\section{Perdew--Zunger matching conditions}

The Perdew--Zunger form writes the correlation energy per electron of the homogeneous electron gas as two expressions in the density parameter $r_s$, joined at $r_s = 1$. We derive the two coefficients that make the correlation energy and the correlation potential continuous at the junction. We then derive the step that remains in the second derivative and follow it into the exchange-correlation kernel and the compressibility.

\subsection{Premises and conventions}

We use Hartree atomic units, in which $\hbar$, the electron mass and $e^2/(4\pi\varepsilon_0)$ are equal to one. Energies are then in hartree (Ha) and lengths in Bohr radii ($a_0$). The results hold under the following five premises.

\paragraph{P1. The system.} The gas is infinite, uniform, spin-unpolarised and at zero temperature. A uniform positive background cancels the charge of the electrons at every electron density $n$, so the system stays neutral when it is compressed. The parameter $r_s$ is the radius of a sphere that holds one electron on average, and the Fermi wave number $k_F$ follows from placing two electrons in each plane wave:
\begin{equation}\label{eq:rs}
n = \frac{3}{4\pi r_s^3}, \qquad k_F = (3\pi^2 n)^{1/3} = \frac{\lambda}{r_s}, \qquad \lambda = \left(\frac{9\pi}{4}\right)^{1/3}.
\end{equation}
Large $r_s$ thus means low density, and the junction lies at the density $n_1 = 3/(4\pi)$.

\paragraph{P2. The energy.} The energy per electron is
\begin{equation}\label{eq:total}
\epsilon = \frac{3}{10} k_F^2 - \frac{3}{4\pi} k_F + \epsilon_c .
\end{equation}
The first term is the mean of $k^2/2$ over the Fermi sphere, and the second is the Dirac exchange energy $\epsilon_x$ of that sphere. The correlation energy $\epsilon_c$ is defined as the remainder.

\paragraph{P3. The two branches.} We model $\epsilon_c$ by a high-density branch $\epsilon_H$ for $r_s < 1$ and a low-density branch $\epsilon_L$ for $r_s \ge 1$:
\begin{equation}\label{eq:H}
\epsilon_H = A \ln r_s + B + C r_s \ln r_s + D r_s ,
\end{equation}
\begin{equation}\label{eq:L}
\epsilon_L = \frac{\gamma}{Q}, \qquad Q = 1 + b_1 \sqrt{r_s} + b_2 r_s .
\end{equation}
We take $\gamma < 0$, $b_1 > 0$ and $b_2 > 0$. Then $Q > 1$, and each expression can be differentiated any number of times at every $r_s > 0$, including the junction.

\paragraph{P4. Fixed and free coefficients.} The set $\gamma$, $b_1$, $b_2$ is given, and $A$ and $B$ are assumed parameters of the model. The unknowns are $C$ and $D$. Since $r_s \ln r_s$ and $r_s$ both vanish as $r_s \to 0$, no choice of $C$ and $D$ alters the high-density asymptote $A \ln r_s + B$.

\paragraph{P5. Matching.} The correlation energy $\epsilon_c$ and the correlation potential $v_c = d(n\epsilon_c)/dn$ are required to be continuous at $r_s = 1$.

\paragraph{Notation.} A prime denotes a derivative with respect to $r_s$. The step of a quantity $g$ at the junction is
\begin{equation}\label{eq:step}
\Delta g = g(1^+) - g(1^-),
\end{equation}
where $1^+$ and $1^-$ denote the limits $r_s \to 1$ from above and from below. A step is therefore the value on the low-density side minus the value on the high-density side.

\subsection{Potential, kernel and compressibility}

The relations of this section hold wherever $\epsilon_c$ is twice differentiable, and so on each branch separately. We define the correlation kernel $f_c$ as the second density derivative of the correlation energy per unit volume:
\begin{equation}\label{eq:def}
f_c = \frac{d^2 (n\epsilon_c)}{dn^2} = \frac{dv_c}{dn}.
\end{equation}
The exchange kernel $f_x$ is defined in the same way from $\epsilon_x$, and the exchange-correlation kernel is $f_{xc} = f_x + f_c$.

By \eqref{eq:rs}, $r_s$ is proportional to $n^{-1/3}$, so $dr_s/dn = -r_s/(3n)$. The chain rule then converts density derivatives into derivatives with respect to $r_s$:
\begin{equation}\label{eq:chain}
n \frac{d}{dn} = -\frac{r_s}{3} \frac{d}{dr_s}.
\end{equation}
The product rule gives $v_c = \epsilon_c + n\, d\epsilon_c/dn$, which by \eqref{eq:chain} is
\begin{equation}\label{eq:v}
v_c = \epsilon_c - \frac{r_s}{3} \epsilon_c' .
\end{equation}
Differentiating this expression with respect to $r_s$ gives
\begin{equation}\label{eq:vprime}
v_c' = \frac{2}{3} \epsilon_c' - \frac{r_s}{3} \epsilon_c'' .
\end{equation}
To obtain the kernel we multiply by $dr_s/dn$ and insert $1/n = 4\pi r_s^3/3$:
\begin{equation}\label{eq:f}
f_c = \frac{4\pi r_s^4}{27} \left( r_s \epsilon_c'' - 2 \epsilon_c' \right).
\end{equation}
The potential thus contains the slope of $\epsilon_c$, and the kernel contains its second derivative.

For the compressibility, consider $N$ electrons in a volume $V = N/n$, with total energy $N\epsilon$. The pressure $p$ is minus the volume derivative of this energy at fixed $N$, and the chemical potential $\mu$ is its derivative with respect to $N$ at fixed $V$:
\begin{equation}\label{eq:p}
p = n^2 \frac{d\epsilon}{dn}, \qquad \mu = \frac{d(n\epsilon)}{dn} = \epsilon + \frac{p}{n}.
\end{equation}
The compressibility $K$ is defined by $1/K = -V\, dp/dV = n\, dp/dn$. When we differentiate $p = n(\mu - \epsilon)$, the term $\mu - \epsilon$ cancels against $-n\, d\epsilon/dn$ and leaves $dp/dn = n\, d\mu/dn$. Hence
\begin{equation}\label{eq:K}
\frac{1}{K} = n^2 \frac{d\mu}{dn}.
\end{equation}

The kinetic and exchange energies per unit volume that follow from \eqref{eq:total} are proportional to $n^{5/3}$ and $n^{4/3}$. Their density derivatives are therefore $5/3$ and $4/3$ times the corresponding energies per electron, so that $\mu = k_F^2/2 - k_F/\pi + v_c$. With $dk_F/dn = k_F/(3n) = \pi^2/k_F^2$, a further derivative gives
\begin{equation}\label{eq:dmu}
\frac{d\mu}{dn} = \frac{\pi^2}{k_F} + f_x + f_c , \qquad f_x = -\frac{\pi}{k_F^2}.
\end{equation}
The first term alone defines the compressibility $K_0$ of the non-interacting gas, $1/K_0 = \pi^2 n^2/k_F$. Dividing \eqref{eq:K} by this expression and using \eqref{eq:rs} and \eqref{eq:f}, we obtain the ratio
\begin{equation}\label{eq:R}
R \equiv \frac{K_0}{K} = 1 + \frac{k_F}{\pi^2} f_{xc} = 1 - \frac{r_s}{\pi\lambda} + \frac{r_s^3}{3\lambda^2} \left( r_s \epsilon_c'' - 2 \epsilon_c' \right).
\end{equation}
In the last term we have used $\lambda^3 = 9\pi/4$ to write $4\lambda/(27\pi)$ as $1/(3\lambda^2)$.

\subsection{Derivatives of the two branches}

\paragraph{High density.} The derivative of $r_s \ln r_s$ is $\ln r_s + 1$, so \eqref{eq:H} gives
\begin{equation}\label{eq:dH}
\epsilon_H' = \frac{A}{r_s} + C (\ln r_s + 1) + D, \qquad \epsilon_H'' = -\frac{A}{r_s^2} + \frac{C}{r_s}.
\end{equation}
Inserting the first of these into \eqref{eq:v} and collecting like terms gives the potential of this branch:
\begin{equation}\label{eq:vH}
v_H = A \ln r_s + B - \frac{A}{3} + \frac{2}{3} C r_s \ln r_s + \frac{2 \cdot D - C}{3} r_s .
\end{equation}
At the junction the logarithms vanish, and
\begin{equation}\label{eq:H1}
\epsilon_H(1) = B + D, \qquad \epsilon_H'(1) = A + C + D, \qquad \epsilon_H''(1) = C - A .
\end{equation}

\paragraph{Low density.} The denominator in \eqref{eq:L} has the derivatives $Q' = b_1/(2\sqrt{r_s}) + b_2$ and $Q'' = -b_1/(4 r_s^{3/2})$. Differentiating $\gamma/Q$ twice gives
\begin{equation}\label{eq:dL}
\epsilon_L' = -\frac{\gamma Q'}{Q^2}, \qquad \epsilon_L'' = \gamma \left( \frac{2 (Q')^2}{Q^3} - \frac{Q''}{Q^2} \right).
\end{equation}
By \eqref{eq:v} the potential is $\gamma (Q + r_s Q'/3)/Q^2$, or, written out,
\begin{equation}\label{eq:vL}
v_L = \frac{\gamma}{Q^2} \left( 1 + \frac{7}{6} b_1 \sqrt{r_s} + \frac{4}{3} b_2 r_s \right).
\end{equation}
We abbreviate the value and the slope of the denominator at the junction as
\begin{equation}\label{eq:SP}
S = 1 + b_1 + b_2 , \qquad P = \frac{b_1}{2} + b_2 .
\end{equation}
With $Q''(1) = -b_1/4$, the value $L_0$, the slope $L_1$ and the second derivative $L_2$ of the low-density branch at $r_s = 1$ are
\begin{equation}\label{eq:L1}
L_0 = \frac{\gamma}{S}, \qquad L_1 = -\frac{\gamma P}{S^2}, \qquad L_2 = \gamma \left( \frac{2P^2}{S^3} + \frac{b_1}{4S^2} \right).
\end{equation}
These three numbers are fixed by the given set, and the signs in P3 make $L_0$ and $L_2$ negative and $L_1$ positive.

\subsection{The matching conditions}

\paragraph{What the conditions remove.} With the unit step function $\Theta$, the correlation energy per unit volume at all densities is
\begin{equation}\label{eq:theta}
n\epsilon_c = n\epsilon_L + \Theta(n - n_1)\, n (\epsilon_H - \epsilon_L).
\end{equation}
The derivative of $\Theta$ is the Dirac delta function. The first density derivative of \eqref{eq:theta} therefore contains, besides the potentials of the two branches, the term $-n_1 \Delta\epsilon_c\, \delta(n - n_1)$. If $\Delta\epsilon_c = 0$, this term is absent and $v_c = v_L + \Theta(n - n_1)(v_H - v_L)$. A second derivative then produces the term $-\Delta v_c\, \delta(n - n_1)$ in the kernel. The two conditions of P5 are thus equivalent to demanding that neither the potential nor the kernel contain a delta function.

\paragraph{Reduction to value and slope.} Taking the step of \eqref{eq:v} at $r_s = 1$ gives
\begin{equation}\label{eq:dv}
\Delta v_c = \Delta\epsilon_c - \frac{1}{3} \Delta\epsilon_c' .
\end{equation}
Once the energy is continuous, continuity of the potential is therefore the same condition as continuity of the slope. By \eqref{eq:H1} and \eqref{eq:L1}, P5 becomes the pair of linear equations
\begin{equation}\label{eq:system}
B + D = L_0 , \qquad A + C + D = L_1 .
\end{equation}

\paragraph{Solution.} The first equation does not contain $C$ and so determines $D$. With $D$ known, the second determines $C$. The solution exists and is unique for every parameter set allowed by P3 and P4:
\begin{equation}\label{eq:D}
D = \frac{\gamma}{1 + b_1 + b_2} - B ,
\end{equation}
\begin{equation}\label{eq:C}
C = -\frac{\gamma\, (b_1/2 + b_2)}{(1 + b_1 + b_2)^2} - A - D .
\end{equation}
These are the Perdew--Zunger matching conditions. Eliminating $D$ from \eqref{eq:C} expresses $C$ through the fixed parameters:
\begin{equation}\label{eq:C2}
C = L_1 - L_0 - A + B .
\end{equation}

\paragraph{Check on the potentials.} At $r_s = 1$, \eqref{eq:vH} can be regrouped as $(B + D) - (A + C + D)/3$, which by \eqref{eq:system} equals $L_0 - L_1/3$. At the same point \eqref{eq:vL} equals $\gamma (S + P/3)/S^2$, which by \eqref{eq:L1} is also $L_0 - L_1/3$. The kinetic and exchange terms are smooth in $n$, and $p$ and $\mu$ in \eqref{eq:p} contain no derivative of $\epsilon_c$ beyond the first. The pressure and the chemical potential are therefore continuous at the junction as well.

\subsection{The step in the second derivative}

Both free coefficients have now been used, so the second derivative on each side is already determined. We write $J = \Delta\epsilon_c''$ for its step when \eqref{eq:D} and \eqref{eq:C} hold. From \eqref{eq:H1} and \eqref{eq:L1} we have $J = L_2 - (C - A)$, and inserting \eqref{eq:C2} gives
\begin{equation}\label{eq:J}
J = 2 \cdot A - B + L_0 - L_1 + L_2 .
\end{equation}
In terms of the given set this is
\begin{equation}\label{eq:J2}
J = 2 \cdot A - B + \gamma \left( \frac{1}{S} + \frac{P + b_1/4}{S^2} + \frac{2P^2}{S^3} \right).
\end{equation}
Continuity of the second derivative is thus equivalent to $B = B_*$, where
\begin{equation}\label{eq:Bstar}
B_* = 2 \cdot A + L_0 - L_1 + L_2 .
\end{equation}
This is a relation among the five fixed parameters, and P1 to P5 do not impose it. For any other $B$ the second derivative jumps by $J = B_* - B$.

Since the two expressions agree in value and slope, Taylor's theorem gives their difference near the junction as
\begin{equation}\label{eq:touch}
\epsilon_L - \epsilon_H = \frac{J}{2} (r_s - 1)^2 + O\left( |r_s - 1|^3 \right).
\end{equation}
For $J \ne 0$ the two curves therefore touch at $r_s = 1$ without crossing there. By \eqref{eq:vprime} the potential has a kink at that point, with $\Delta v_c' = -J/3$.

\paragraph{Other values of the coefficients.} Suppose that $C + \eta_C$ and $D + \eta_D$ are used in place of the matched values, with arbitrary offsets $\eta_C$ and $\eta_D$. The three quantities in \eqref{eq:H1} rise by $\eta_D$, $\eta_C + \eta_D$ and $\eta_C$, while the low-density branch is unchanged. The steps become
\begin{equation}\label{eq:off}
\Delta\epsilon_c = -\eta_D , \qquad \Delta\epsilon_c' = -\eta_C - \eta_D , \qquad \Delta\epsilon_c'' = J - \eta_C ,
\end{equation}
and \eqref{eq:dv} gives
\begin{equation}\label{eq:offv}
\Delta v_c = \frac{\eta_C - 2\eta_D}{3}.
\end{equation}
The offsets cancel from the following combination of the steps in \eqref{eq:off}:
\begin{equation}\label{eq:inv}
\Delta\epsilon_c - \Delta\epsilon_c' + \Delta\epsilon_c'' = J .
\end{equation}
If $J \ne 0$, no choice of $C$ and $D$ can therefore make all three steps vanish. The matching conditions select the choice that places the whole of $J$ in the second derivative.

\subsection{The steps in the kernel and the compressibility}

We return to the matched coefficients. The exchange kernel in \eqref{eq:dmu} is continuous, so $f_{xc}$ has the same step as $f_c$. In \eqref{eq:f} the prefactor and the slope $\epsilon_c'$ are continuous, and the step comes from the term in $\epsilon_c''$:
\begin{equation}\label{eq:df}
\Delta f_{xc} = \Delta f_c = \frac{4\pi}{27} J .
\end{equation}
By \eqref{eq:K} and \eqref{eq:dmu}, the step in the inverse compressibility is $n_1^2$ times the step in the kernel. The step in the ratio $R$ follows in the same way from \eqref{eq:R}:
\begin{equation}\label{eq:dK}
\Delta \left( \frac{1}{K} \right) = \frac{J}{12\pi}, \qquad \Delta R = \frac{J}{3\lambda^2}.
\end{equation}
Provided that $R$ is nonzero on both sides, we may write $K = K_0/R$. Because $K_0$ is continuous, the relative step in the compressibility itself is
\begin{equation}\label{eq:relK}
\frac{\Delta K}{K(1^-)} = \frac{R(1^-)}{R(1^+)} - 1 = -\frac{\Delta R}{R(1^+)} .
\end{equation}
When $R$ is positive on both sides, a positive $J$ thus makes the gas less compressible on the low-density side of the junction than on the high-density side. The pressure is then a continuous function of the density whose slope changes abruptly at $n_1$.

For $J \ne 0$ the response of the potential at the junction depends on the sign of the density change. To first order, a small change $\nu$ of the uniform density away from $n_1$ changes $v_c$ by $f_c(1^-)\, \nu$ if $\nu > 0$ and by $f_c(1^+)\, \nu$ if $\nu < 0$. The kernel has two finite one-sided limits at $n_1$, and the derivative in \eqref{eq:def} does not exist at that density. By \eqref{eq:J2}, \eqref{eq:df} and \eqref{eq:dK}, the steps in the kernel and in the inverse compressibility are fixed by the five parameters of the piecewise form in P3.

\subsection{Numerical illustration: the unpolarised set}

The given set is $\gamma = -0.1423$~Ha, $b_1 = 1.0529$ and $b_2 = 0.3334$. For the high-density branch we take the assumed values $A = 0.0311$~Ha and $B = -0.048$~Ha. All the numbers below are results of the model with these five parameters.

Equation \eqref{eq:SP} gives $S = 2.3863$ and $P = 0.85985$. From \eqref{eq:L1}, the low-density branch arrives at the junction with $L_0 = -0.059632$~Ha, $L_1 = 0.021487$~Ha and $L_2 = -0.022063$~Ha. The matching conditions \eqref{eq:D} and \eqref{eq:C} then give
\begin{equation}\label{eq:num}
D = -0.011632\ \mathrm{Ha}, \qquad C = 0.002019\ \mathrm{Ha}.
\end{equation}
To four decimals these are $C = 0.0020$~Ha and $D = -0.0116$~Ha. Rounding in this way introduces the offsets $\eta_C = -0.000019$~Ha and $\eta_D = 0.000032$~Ha. By \eqref{eq:off} and \eqref{eq:offv}, the rounded pair leaves steps of $-0.000032$~Ha in the energy and $-0.000028$~Ha in the potential.

The table uses the unrounded coefficients, and each column is evaluated from its own branch.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & $r_s \to 1^-$ & $r_s \to 1^+$ \\
\hline
$\epsilon_c$ (Ha) & $-0.059632$ & $-0.059632$ \\
$\epsilon_c'$ (Ha) & $0.021487$ & $0.021487$ \\
$v_c$ (Ha) & $-0.066794$ & $-0.066794$ \\
$\epsilon_c''$ (Ha) & $-0.029081$ & $-0.022063$ \\
$f_c$ (Ha\,$a_0^3$) & $-0.033536$ & $-0.030269$ \\
$f_{xc}$ (Ha\,$a_0^3$) & $-0.886495$ & $-0.883229$ \\
$R = K_0/K$ & $0.827620$ & $0.828255$ \\
\hline
\end{tabular}
\end{center}

The first three rows agree across the junction, as P5 requires. A continuous second derivative would need $B_* = -0.040982$~Ha by \eqref{eq:Bstar}, and the assumed $B$ lies below this value by $J = 0.007018$~Ha. Equations \eqref{eq:df} and \eqref{eq:dK} turn this step into
\begin{equation}\label{eq:numsteps}
\Delta f_{xc} = 0.003266\ \mathrm{Ha}\, a_0^3, \qquad \Delta R = 0.000635.
\end{equation}
The step in the kernel is 9.7\% of the magnitude of $f_c$ on the high-density side. It is a smaller fraction, 0.37\%, of the magnitude of $f_{xc}$ on that side, because the continuous exchange kernel $f_x = -0.8530$~Ha\,$a_0^3$ has the same sign as $f_c$ and adds to it. Since $J$ and both values of $R$ are positive, \eqref{eq:relK} shows that the compressibility drops, by 0.077\%, as $r_s$ increases through the junction, while the energy, the potential and the pressure remain continuous.

The step \eqref{eq:df} in the kernel is the gap left between the two branches at the junction. The figure shows $f_c$ from \eqref{eq:f} for each branch, continued across $r_s = 1$, with the five parameters above and the unrounded $C$ and $D$. As $r_s$ increases, the model follows the lower curve up to the junction, jumps there from $-0.033536$ to $-0.030269$~Ha\,$a_0^3$, and continues along the upper curve.

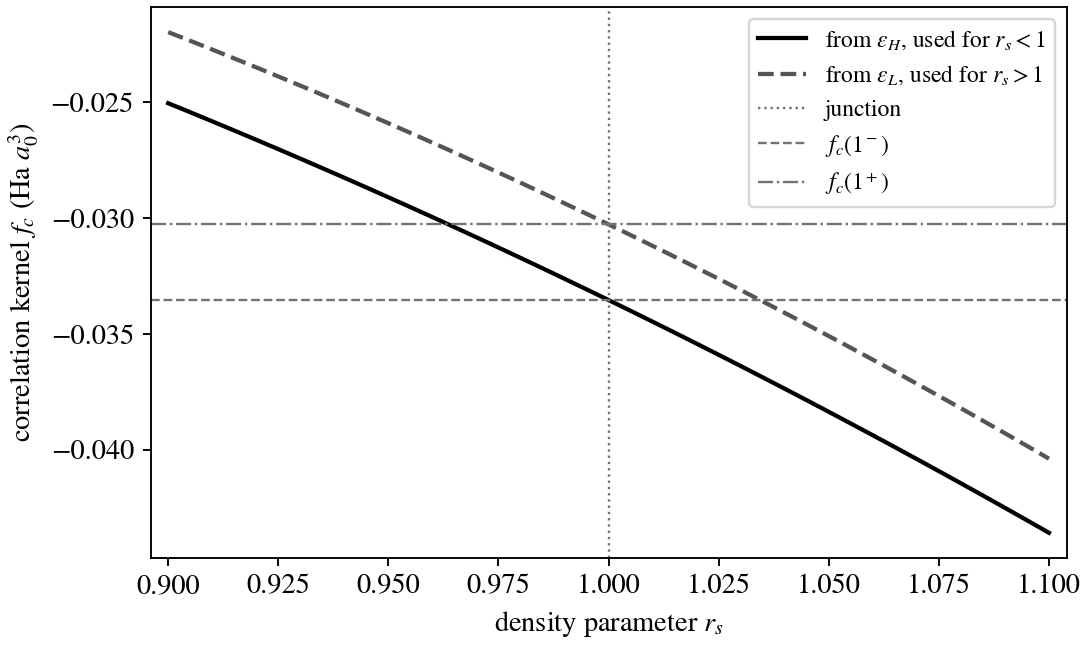

